# Gate line of a distributed amplifier on GaAs at 40 GHz

## Problem

The gates of a distributed amplifier sit at equal distances along a coplanar line on GaAs. Each gate loads the line with a capacitor to ground. Find how this loading slows the signal at 40 GHz, at which frequency the line stops carrying waves, and how the line should be terminated.

**Data**

| Quantity | Symbol | Value |
|---|---|---|
| Signal frequency | $f$ | 40 GHz |
| Distance between gates | $d$ | 300 µm |
| Impedance of the unloaded line (assumed) | $Z_0$ | 80 Ω |
| Capacitance of one gate (assumed) | $C$ | 60 fF |
| Static dielectric constant of GaAs at 300 K (compiled value, Rakita 2019) | $\epsilon_r$ | 12.87 |

**Premises**

- The line and the gates are lossless, and each gate is a pure shunt capacitor, small compared with $d$.
- The metal has zero thickness and lies in the plane between air and GaAs, each of which fills a half-space. The line carries a quasi-TEM wave.
- GaAs is non-magnetic and keeps its static dielectric constant at all frequencies used here.
- Neighbouring gates are coupled through the line alone.

**Questions**

1. What are the wave velocity and the capacitance per length of the unloaded line?
2. Which equation links the phase shift per section to the frequency?
3. By what factor is the wave slowed at low frequency, and by what factor at 40 GHz?
4. Where does the first stop band begin and end?
5. How large may the gate capacitance become before the stop band reaches down to 40 GHz?
6. How fast does the third harmonic decay along the line?
7. What impedance does the loaded line present, and how much is reflected by a resistor chosen for low frequency?

**Conventions.** Fields vary as $e^{j\omega t}$ with $\omega=2\pi f$. A wave that travels towards $+x$ varies as $e^{-jkx}$ on the unloaded line. On the loaded line, the wave changes by the factor $e^{-j\beta d}$ from one section to the next. Currents are positive towards $+x$.

## Solution

### 1. The unloaded line

Start with the same metal surrounded by air. The arrangement is symmetric about the metal plane, so the potential is symmetric too, and the electric field in the gaps lies parallel to the plane. Now fill the lower half-space with GaAs. The old potential still satisfies every boundary condition: it is continuous, and no displacement field crosses the gaps. The charge on the upper faces of the metal is unchanged, while the charge on the lower faces grows by the factor $\epsilon_r$. Each side held half of the charge before, so the capacitance per length grows by the factor

$$\epsilon_\text{eff}=\frac{1+\epsilon_r}{2}.$$

The inductance per length $L'$ keeps its value for air, because GaAs is non-magnetic. In air $L'C'_\text{air}=1/c^2$, hence

$$v=\frac{1}{\sqrt{L'C'}}=\frac{c}{\sqrt{\epsilon_\text{eff}}},\qquad C'=\frac{1}{Z_0v}.$$

The second equation follows from $Z_0=\sqrt{L'/C'}$. With the data:

- $\epsilon_\text{eff}$ = (1 + 12.87)/2 = 6.935
- $v$ = 113.8 mm/ns
- $C'$ = 0.1098 fF/µm
- $C'd$ = 32.94 fF

The last value is the capacitance that one section of line has by itself. The ratio of gate capacitance to line capacitance governs most of what follows:

$$r=\frac{C}{C'd}.$$

Here $r$ = 60 fF / 32.94 fF = 1.821.

### 2. The Bloch dispersion

**One piece of line.** On a piece of length $\ell$ the voltage and current are

$$V=V_+e^{-jkx}+V_-e^{jkx},\qquad Z_0I=V_+e^{-jkx}-V_-e^{jkx},\qquad k=\frac{\omega}{v}.$$

Eliminating $V_+$ and $V_-$ expresses the values at the left end through those at the right end:

$$\begin{pmatrix}V\\Z_0I\end{pmatrix}_{0}=\begin{pmatrix}\cos k\ell&j\sin k\ell\\j\sin k\ell&\cos k\ell\end{pmatrix}\begin{pmatrix}V\\Z_0I\end{pmatrix}_{\ell}.$$

Both entries of the vector are voltages, so the matrix has no units.

**One gate.** The voltage is the same on both sides of the capacitor, and the current on the left exceeds that on the right by $j\omega CV$. The matrix is therefore

$$\begin{pmatrix}1&0\\jb&1\end{pmatrix},\qquad b=\omega CZ_0.$$

**One section.** Let a section run from the midpoint between two gates to the next midpoint. It consists of a line of length $d/2$, a gate, and another line of length $d/2$. With $\theta=kd$, multiplying the three matrices gives

$$M=\begin{pmatrix}\cos\theta-\tfrac b2\sin\theta&j\left(\sin\theta-b\sin^2\tfrac\theta2\right)\\j\left(\sin\theta+b\cos^2\tfrac\theta2\right)&\cos\theta-\tfrac b2\sin\theta\end{pmatrix}.$$

**Bloch condition.** A wave that changes by $e^{-j\beta d}$ per section has left-end values equal to $e^{j\beta d}$ times its right-end values. So $e^{j\beta d}$ is an eigenvalue of $M$. Each of the three factors has determinant 1, hence $\det M=1$ and the other eigenvalue is $e^{-j\beta d}$. Their sum is the trace of $M$, which gives

$$\boxed{\cos\beta d=\cos kd-\frac{\omega CZ_0}{2}\sin kd}$$

The two parameters on the right are linked. From $\omega=kv$ and $C'=1/(Z_0v)$,

$$b=\omega CZ_0=\frac{kC}{C'}=r\theta .$$

**Values at 40 GHz.** The angular frequency is $\omega$ = 251.3 rad/ns.

- $\theta=\omega d/v$ = (251.3 rad/ns × 0.300 mm) / (113.8 mm/ns) = 0.6623 rad
- The reactance of a gate has the magnitude $1/(\omega C)$ = 66.31 Ω, so $b$ = 80 Ω / 66.31 Ω = 1.206
- $\cos\beta d$ = 0.4176, so $\beta d$ = 1.140 rad, or 65.3°

The wavelength on the loaded line is $2\pi/\beta$ = 1.65 mm.

### 3. The slowing factor

The slowing factor is the ratio of the phase velocities without and with the gates:

$$n=\frac{\beta}{k}=\frac{\beta d}{\theta}.$$

For low frequency, expand both sides of the dispersion relation in powers of the angles. Let $\varphi=\beta d$. Up to fourth order,

$$1-\frac{\varphi^2}{2}+\frac{\varphi^4}{24}=1-\frac{(1+r)\theta^2}{2}+\frac{(1+2r)\theta^4}{24}.$$

The second-order terms give $\varphi^2=(1+r)\theta^2$. To find the next term, insert $\varphi^2=(1+r)\theta^2+a\theta^4$ and compare the terms in $\theta^4$:

$$-\frac a2+\frac{(1+r)^2}{24}=\frac{1+2r}{24}\quad\Rightarrow\quad a=\frac{r^2}{12}.$$

The slowing factor is therefore

$$n^2=1+r+\frac{r^2\theta^2}{12}+\dots,\qquad n\to n_0=\sqrt{1+\frac{C}{C'd}}\quad(\omega\to0).$$

The low-frequency limit has a direct reading. The gates add $C/d$ to the capacitance per length and leave $L'$ unchanged, so the velocity becomes $1/\sqrt{L'(C'+C/d)}=v/n_0$. The term in $\theta^2$ is positive: as the frequency rises from zero, the wave slows further.

| Slowing factor for this line | Value |
|---|---|
| Low-frequency limit $n_0$ | 1.680 |
| Expansion with the $\theta^2$ term, at 40 GHz | 1.715 |
| Full dispersion relation, at 40 GHz | 1.721 |

At 40 GHz the loaded phase velocity is $v/n$ = 66.1 mm/ns. Using $n_0$ in place of $n$ would give a phase shift per section that is too small by 1.6°.

### 4. The first stop band

A real $\beta$ requires $-1\le\cos\beta d\le1$. To see where this holds, set $u=\theta/2$ and use the half-angle formulas:

$$1-\cos\beta d=2\sin u\,(\sin u+ru\cos u),$$

$$1+\cos\beta d=2\cos u\,(\cos u-ru\sin u).$$

For $0<u<\pi/2$ the first expression is positive, so $\cos\beta d$ stays below 1. The second changes sign where its bracket vanishes:

$$\boxed{u_B\tan u_B=\frac1r=\frac{C'd}{C},\qquad f_B=\frac{v\,u_B}{\pi d}}$$

The product $u\tan u$ rises steadily from zero to infinity between $u=0$ and $u=\pi/2$, so there is one such root. Below it the wave propagates. At the root $\cos\beta d=-1$, which means $\beta d=\pi$: the first stop band begins at the Bragg condition of the loaded line. Above the root $\cos\beta d<-1$, and this lasts until $\cos u$ vanishes at $u=\pi/2$. The upper edge is therefore

$$f_T=\frac{v}{2d}.$$

The upper edge doesn't depend on $C$. There the gates are half an unloaded wavelength apart, and a standing wave can have its voltage zeros at all gates at once. No current then flows into the capacitors.

For this line the root is $u_B$ = 0.6795 rad. The edges are

- $f_B$ = (113.8 mm/ns × 0.6795) / (π × 0.300 mm) = 82.1 GHz
- $f_T$ = (113.8 mm/ns) / (2 × 0.300 mm) = 190 GHz

The signal at 40 GHz lies in the pass band.

**A trap.** It is tempting to insert the low-frequency law $\beta=n_0k$ into $\beta d=\pi$. That gives $v/(2dn_0)$ = 113 GHz, which lies above the true edge by 38 percent. The condition $\beta d=\pi$ is right, but the $\beta$ in it has to come from the full dispersion relation.

The first pass band bends away from the straight low-frequency law and ends at 82.1 GHz at $\beta d=\pi$, where a gap separates it from the second pass band, which starts at 190 GHz. The plot shows the frequency against the phase shift per section, with $d$ = 300 µm, $Z_0$ = 80 Ω, $C$ = 60 fF and $\epsilon_r$ = 12.87 held fixed.

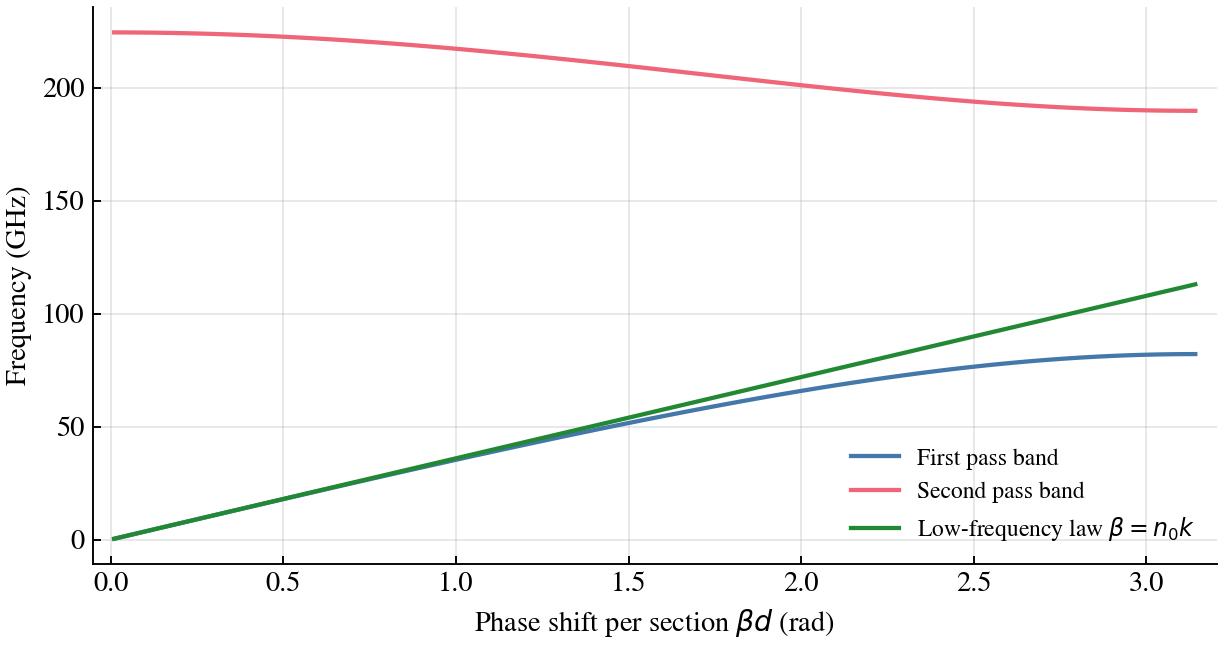

**Two limits.** For $r\to0$ the root moves to $u_B=\pi/2$, the two edges meet, and the stop band closes. For $r\to\infty$ the root is small, $\tan u_B\to u_B$, and $u_B\to1/\sqrt r$. Then $2\pi f_B\to2/\sqrt{L'd\,C}$, the cutoff of a ladder with series inductors $L'd$ and shunt capacitors $C$.

### 5. The largest gate capacitance

Keep the frequency, the line and the gate distance fixed, and let $C$ grow. For $0<\theta<\pi$ the wave propagates as long as $\cos(\theta/2)>(b/2)\sin(\theta/2)$. With $b=\omega CZ_0$ this becomes

$$C<C_\text{max}=\frac{2}{\omega Z_0}\cot\frac{\omega d}{2v}.$$

The factor $1/(\omega Z_0)$ has the unit s/Ω = F, as it should. At 40 GHz the result is $C_\text{max}$ = 289 fF, or 4.82 times the assumed gate capacitance.

### 6. Decay of the third harmonic

The third harmonic, at 120 GHz, falls between $f_B$ and $f_T$. In this band $\cos\beta d<-1$, so write $\beta d=\pi-j\alpha d$ with $\alpha>0$. Then

$$\cos\beta d=-\cosh\alpha d,\qquad e^{-j\beta d}=-e^{-\alpha d}.$$

The voltage changes sign and shrinks from each section to the next. Since $\theta$ and $b$ are both proportional to frequency, each is three times its value in part 2:

- $\cos\beta d$ = −2.059
- $\alpha d$ = 1.351 Np per section
- Attenuation: $20\,\alpha d/\ln10$ = 11.7 dB per section

This attenuation occurs without any loss in the model. It is the decay of the Bloch wave that leads away from the source.

### 7. Impedance and termination

The ratio $Z_B=V/I$ of a Bloch wave at a midpoint between gates follows from the eigenvector of $M$. The two diagonal entries of $M$ are equal, so $(Z_B/Z_0)^2$ is the ratio of the upper right entry to the lower left entry:

$$Z_B=Z_0\sqrt{\frac{1-\tfrac b2\tan\tfrac\theta2}{1+\tfrac b2\cot\tfrac\theta2}}.$$

The positive root belongs to the wave that carries power towards $+x$. The opposite wave has $V/I=-Z_B$.

For $\omega\to0$, inserting $b=r\theta$ gives

$$Z_B\to R_0=\frac{Z_0}{\sqrt{1+r}}.$$

The same factor $n_0$ that slows the wave thus lowers the impedance. At the Bragg edge the numerator vanishes, and $Z_B$ falls to zero at the midpoints.

Suppose the line ends at a midpoint in the resistor $R_0$. The total voltage is $V_++V_-$ and the total current is $(V_+-V_-)/Z_B$, where $V_\pm$ now denote the two Bloch waves. Their ratio must equal $R_0$, which gives the reflection coefficient

$$\Gamma=\frac{V_-}{V_+}=\frac{R_0-Z_B}{R_0+Z_B}.$$

For this line:

- $R_0$ = 80 Ω / 1.680 = 47.6 Ω
- $Z_B$ at 40 GHz = 42.9 Ω
- $\Gamma$ at 40 GHz = 0.0520, so the fraction 0.27 percent of the incident power returns

A resistor equal to $Z_B$ at 40 GHz, placed at the same midpoint, makes the reflection vanish at that frequency.

## Results

These values belong to the model line with the assumed $Z_0$ and $C$.

| Quantity | Value |
|---|---|
| Phase shift per section at 40 GHz | 65.3° |
| Slowing factor, low frequency | 1.68 |
| Slowing factor at 40 GHz | 1.72 |
| First stop band | 82.1 GHz to 190 GHz |
| Largest gate capacitance for propagation at 40 GHz | 289 fF |
| Attenuation of the third harmonic | 11.7 dB per section |
| Matched termination at a midpoint, 40 GHz | 42.9 Ω |